## Dyson spectral function of an anharmonic phonon: sum rule and satellites

### 1. Premises and conventions

Frequencies are angular frequencies. One optical mode has harmonic frequency $\omega_0$, operators $a,a^\dagger$ with $[a,a^\dagger]=1$, and the Hermitian combination $Q=a+a^\dagger$. Other modes $k$ have frequencies $\omega_k$, operators $a_k,a_k^\dagger$ and coordinates $Q_k=a_k+a_k^\dagger$. The Hamiltonian is

$$
H=\hbar\omega_0\left(a^\dagger a+\tfrac12\right)+\sum_k\hbar\omega_k\left(a_k^\dagger a_k+\tfrac12\right)+\hbar QF,\qquad F=\sum_{(1,2)}v_{12}Q_1Q_2 . \tag{1}
$$

The sum runs over pairs of distinct modes, none of them the optical mode itself, and $v_{12}$ is a real cubic coupling in frequency units. Thermal averages $\langle\dots\rangle$ are expanded in powers of $v$ about the harmonic equilibrium state at temperature $T$.

For operators $X,Y$ and $\operatorname{Im}\omega>0$ the retarded function is

$$
\langle\langle X;Y\rangle\rangle=-i\int_0^\infty dt\,e^{i\omega t}\langle[X(t),Y(0)]\rangle ,
$$

and its value at real $\omega$ is the limit from above. The phonon function and its spectral function are

$$
D(\omega)=\langle\langle Q;Q\rangle\rangle,\qquad A(\omega)=-\frac1\pi\operatorname{Im}D(\omega). \tag{2}
$$

### 2. Equation of motion and Dyson equation

Integration by parts in time, together with stationarity of the thermal state, gives two equivalent relations:

$$
\omega\langle\langle X;Y\rangle\rangle=\langle[X,Y]\rangle+\tfrac1\hbar\langle\langle[X,H];Y\rangle\rangle
=\langle[X,Y]\rangle-\tfrac1\hbar\langle\langle X;[Y,H]\rangle\rangle . \tag{3}
$$

Let $R=a-a^\dagger$. Then $[R,Q]=2$, and since $F$ commutes with $Q$ and $R$,

$$
[Q,H]/\hbar=\omega_0R,\qquad [R,H]/\hbar=\omega_0Q+2F . \tag{4}
$$

The first form of (3), applied to $Q$ and then to $R$, gives $\omega D=\omega_0\langle\langle R;Q\rangle\rangle$ and $\omega\langle\langle R;Q\rangle\rangle=2+\omega_0D+2\langle\langle F;Q\rangle\rangle$. Eliminating $\langle\langle R;Q\rangle\rangle$,

$$
(\omega^2-\omega_0^2)D=2\omega_0\left(1+\langle\langle F;Q\rangle\rangle\right).
$$

The second form of (3), applied twice to the right-hand operator, gives $(\omega^2-\omega_0^2)\langle\langle F;Q\rangle\rangle=2\omega_0\langle\langle F;F\rangle\rangle$. Therefore

$$
D=D_0+D_0\langle\langle F;F\rangle\rangle D_0,\qquad D_0=\frac{2\omega_0}{\omega^2-\omega_0^2}. \tag{5}
$$

The self-energy $\Pi$ is defined by $D^{-1}=D_0^{-1}-\Pi$, which expands as $D=D_0+D_0\Pi D_0+\dots$. Comparison with (5) at order $v^2$ gives $\Pi=\langle\langle F;F\rangle\rangle_0$, where the subscript denotes harmonic motion and harmonic averages. This second-order $\Pi$ is retained in the Dyson equation from here on. With $\Pi=\Delta-i\Gamma$ at real frequency,

$$
D(\omega)=\frac{2\omega_0}{\omega^2-\omega_0^2-2\omega_0[\Delta(\omega)-i\Gamma(\omega)]}. \tag{6}
$$

Multiplying numerator and denominator by the complex conjugate of the denominator yields

$$
A(\omega)=\frac1\pi\,\frac{4\omega_0^2\,\Gamma(\omega)}{[\omega^2-\omega_0^2-2\omega_0\Delta(\omega)]^2+4\omega_0^2\Gamma(\omega)^2}. \tag{7}
$$

### 3. The two-phonon self-energy

If $X(t)=Xe^{-i\nu t}$, then

$$
\langle\langle X;X^\dagger\rangle\rangle_0+\langle\langle X^\dagger;X\rangle\rangle_0=\langle[X,X^\dagger]\rangle_0\,\frac{2\nu}{\omega^2-\nu^2}.
$$

The product $Q_1Q_2$ contains $X=a_1a_2$ with $\nu=\omega_1+\omega_2$, $X=a_1^\dagger a_2$ with $\nu=\omega_2-\omega_1$, and their adjoints. With Bose occupations $n_k=1/(e^{\hbar\omega_k/k_BT}-1)$ the averages are

$$
(n_1+1)(n_2+1)-n_1n_2=1+n_1+n_2,\qquad n_1(n_2+1)-n_2(n_1+1)=n_1-n_2 .
$$

Cross terms between different pairs vanish in the harmonic average. The lower-frequency mode has the larger occupation, so $(n_1-n_2)(\omega_2-\omega_1)\ge0$. Hence

$$
\Pi(\omega)=\int_0^\infty d\nu\,\rho(\nu)\,\frac{2\nu}{\omega^2-\nu^2},\qquad \rho(\nu)\ge0, \tag{8}
$$

$$
\rho(\nu)=\sum_{(1,2)}v_{12}^2\left[(1+n_1+n_2)\,\delta(\nu-\omega_1-\omega_2)+|n_1-n_2|\,\delta(\nu-|\omega_1-\omega_2|)\right].
$$

At real $\omega>0$, the limit from above gives $\Gamma(\omega)=\pi\rho(\omega)\ge0$, so $A(\omega)\ge0$ there. Equation (8) also gives $\Pi(-\omega)=\Pi(\omega)^*$ at real $\omega$: $\Delta$ is even, while $\Gamma$ and $A$ are odd.

### 4. Stability and the sum rule

Two further premises are made: $\Pi(\omega)/\omega^2\to0$ as $|\omega|\to\infty$ in the upper half-plane, and the mode is statically stable,

$$
\omega_0+2\Pi(0)=\omega_0-4\int_0^\infty\frac{\rho(\nu)}{\nu}\,d\nu>0 . \tag{9}
$$

**No poles in the upper half-plane.** With $z=\omega^2$, the denominator of $D$ is

$$
N=z-\omega_0^2-4\omega_0\int_0^\infty\frac{\nu\rho(\nu)}{z-\nu^2}\,d\nu ,\qquad
\operatorname{Im}N=\operatorname{Im}z\left[1+4\omega_0\int_0^\infty\frac{\nu\rho(\nu)}{|z-\nu^2|^2}\,d\nu\right].
$$

A zero therefore requires real $z$. In the upper half-plane this means $\omega=iy$ with $y>0$, where

$$
N=-y^2-\omega_0^2+4\omega_0\int_0^\infty\frac{\nu\rho(\nu)}{y^2+\nu^2}\,d\nu
\le-y^2-\omega_0[\omega_0+2\Pi(0)]<0 .
$$

Thus $D$ is analytic throughout the upper half-plane.

**First moment.** Integrate $\omega D(\omega)$ along a line just above the real axis from $-L$ to $L$ and back along the upper semicircle. The total is zero by Cauchy's theorem. On the semicircle $\omega D\to2\omega_0/\omega$, which contributes $2\pi i\omega_0$ as $L\to\infty$. The line therefore contributes $-2\pi i\omega_0$. Taking $-\operatorname{Im}/\pi$ gives $\int_{-\infty}^{\infty}\omega A\,d\omega=2\omega_0$. Since $\omega A$ is even,

$$
\boxed{\int_0^\infty\omega A(\omega)\,d\omega=\omega_0 .} \tag{10}
$$

Undamped lines enter this integral as delta functions. The right-hand side contains the harmonic frequency, so the coupling redistributes the first moment without changing its total.

### 5. Peaks, weights and widths

Let $N_R(\omega)=\omega^2-\omega_0^2-2\omega_0\Delta(\omega)$, and let $\omega_j>0$ be a root:

$$
\omega_j^2=\omega_0^2+2\omega_0\Delta(\omega_j). \tag{11}
$$

At a root, (7) gives $A(\omega_j)=1/[\pi\Gamma(\omega_j)]$. Suppose that near $\omega_j$ the function $\Delta$ may be taken as linear and $\Gamma$ as the constant $\Gamma_j=\Gamma(\omega_j)$. Then $N_R\simeq2[\omega_j-\omega_0\Delta'(\omega_j)](\omega-\omega_j)$, and division of (6) by this slope gives

$$
D\simeq\frac{Z_j}{\omega-\omega_j+iZ_j\Gamma_j},\qquad
Z_j=\frac{2\omega_0}{N_R'(\omega_j)}=\frac{1}{\omega_j/\omega_0-\Delta'(\omega_j)} . \tag{12}
$$

For $Z_j>0$ this is a Lorentzian peak of $A$ with area $Z_j$ and half-width at half maximum $Z_j\Gamma_j$. In the narrow-line limit its share of the sum rule (10) is

$$
p_j=\omega_jZ_j/\omega_0 . \tag{13}
$$

For a root at $\omega_j\simeq\omega_0$, (12) reduces to $Z=1/[1-\Delta'(\omega_0)]$.

For $Z_j<0$ the pole in (12) would lie in the upper half-plane, which Section 4 excludes. The linearisation then fails, and such a root does not represent a Lorentzian line.

### 6. Satellites from a sharp pair resonance

Let one pair of modes with equal frequencies $\Omega/2$ dominate, with $\Omega>\omega_0$. Its difference term vanishes because $n_1=n_2$. Its sum term has strength

$$
g^2=v^2(1+2n)=v^2\coth\frac{\hbar\Omega}{4k_BT}\;\longrightarrow\;v^2\,\frac{4k_BT}{\hbar\Omega}\qquad(k_BT\gg\hbar\Omega). \tag{14}
$$

**Undamped pair.** Here $\Pi=2\Omega g^2/(\omega^2-\Omega^2)$, and (11) becomes $(\omega^2-\omega_0^2)(\omega^2-\Omega^2)=4\omega_0\Omega g^2$. With $\delta=(\Omega^2-\omega_0^2)/2$ and $S=\sqrt{\delta^2+4\omega_0\Omega g^2}$,

$$
\omega_\pm^2=\tfrac12(\omega_0^2+\Omega^2)\pm S . \tag{15}
$$

The phonon function is $D=2\omega_0(\omega^2-\Omega^2)/[(\omega^2-\omega_+^2)(\omega^2-\omega_-^2)]$. Its residues at $\omega_\pm$ are $Z_\pm$, so (13) gives

$$
p_+=\frac{\omega_+^2-\Omega^2}{\omega_+^2-\omega_-^2}=\frac12\left(1-\frac{\delta}{S}\right),\qquad p_-=1-p_+ . \tag{16}
$$

The upper line is the satellite. To first order in $g^2$ its share is $p_+\simeq\omega_0\Omega g^2/\delta^2$, which by (14) is proportional to $T$ at high temperature.

**Damped pair.** Let the pair resonance have a damping rate $\gamma$, with $0<\gamma<2\Omega$:

$$
\Pi(\omega)=\frac{2\Omega g^2}{\omega^2-\Omega^2+i\gamma\omega},\quad
\Delta=\frac{2\Omega g^2(\omega^2-\Omega^2)}{(\omega^2-\Omega^2)^2+\gamma^2\omega^2},\quad
\Gamma=\frac{2\Omega g^2\gamma\omega}{(\omega^2-\Omega^2)^2+\gamma^2\omega^2}. \tag{17}
$$

The poles of $\Pi$ have imaginary part $-\gamma/2$, and $\Pi$ vanishes at infinity. Cauchy's formula therefore puts it in the form (8) with $\rho=\Gamma/\pi$, and the results of Section 4 apply if (9) holds.

At $\omega=\Omega$, $\Delta=0$ and $N_R=\Omega^2-\omega_0^2>0$; at large $\omega$, $N_R>0$ again. If $N_R$ is negative somewhere in between, it has a downward and an upward crossing above $\Omega$. The downward crossing has $Z_j<0$. The upward crossing has $Z_j>0$ and gives the satellite when the premises of (12) hold.

### 7. Numerical illustration: an LO phonon in a model polar semiconductor

The temperature is 600 K. The model has an assumed harmonic longitudinal optical (LO) energy $\hbar\omega_0=$ 30 meV, an assumed pair energy $\hbar\Omega=$ 36 meV, an assumed coupling $\hbar v=$ 1 meV and an assumed pair damping $\hbar\gamma=$ 0.2 meV. Equation (14) gives $1+2n=$ 5.80 and $\hbar g=$ 2.41 meV. The high-temperature form gives 5.74 for the same thermal factor, which agrees within one part in fifty. The left side of (9), multiplied by $\hbar$, is 29.4 meV, so the mode is stable.

Multiplying (11) by the denominator of $\Delta$ gives a cubic equation in $\omega^2$, so there are at most three positive roots. All three occur here:

| Root | $\hbar\omega_j$ (meV) | $\hbar\Gamma_j$ (meV) | $Z_j$ | $\hbar Z_j\Gamma_j$ (meV) |
|---|---:|---:|---:|---:|
| main line | 29.06 | 0.0119 | 0.919 | 0.0109 |
| middle root | 36.01 | 57.2 | −0.00180 | no line |
| satellite | 36.75 | 1.01 | 0.0911 | 0.0920 |

Numerical integration of $\omega A(\omega)$ from 0 to $10\omega_0$, divided by $\omega_0$, gives 1.0000, in agreement with (10). The part from the middle root upward is 0.104. The satellite share from (13) is 0.112, and the undamped formula (16) gives 0.109. Half the full width at half maximum of the satellite, read from the full curve (7), is 0.0891 meV. The linearised share and half-width each agree with the values from the full curve within one tenth.

The satellite share of the undamped pair grows with temperature, but the first-order form $\omega_0\Omega g^2/\delta^2$ rises faster and increasingly overestimates it: at 600 K it gives 0.160, against 0.109 from (16). Both forms of $p_+$ are plotted against $T$, with $\hbar\omega_0=$ 30 meV, $\hbar\Omega=$ 36 meV and $\hbar v=$ 1 meV held fixed.

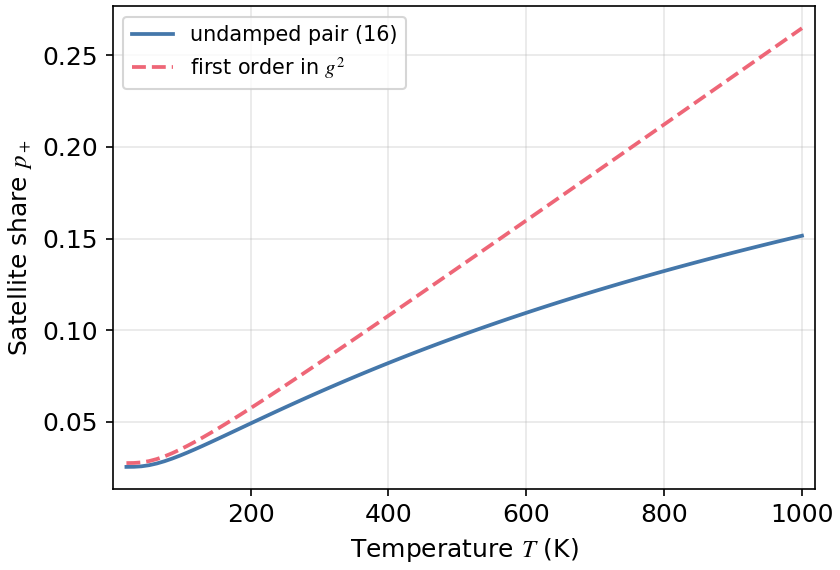

In this model the LO phonon therefore has a main line at 29.06 meV and a two-phonon satellite at 36.75 meV, and the satellite region carries 10.4 percent of the first moment.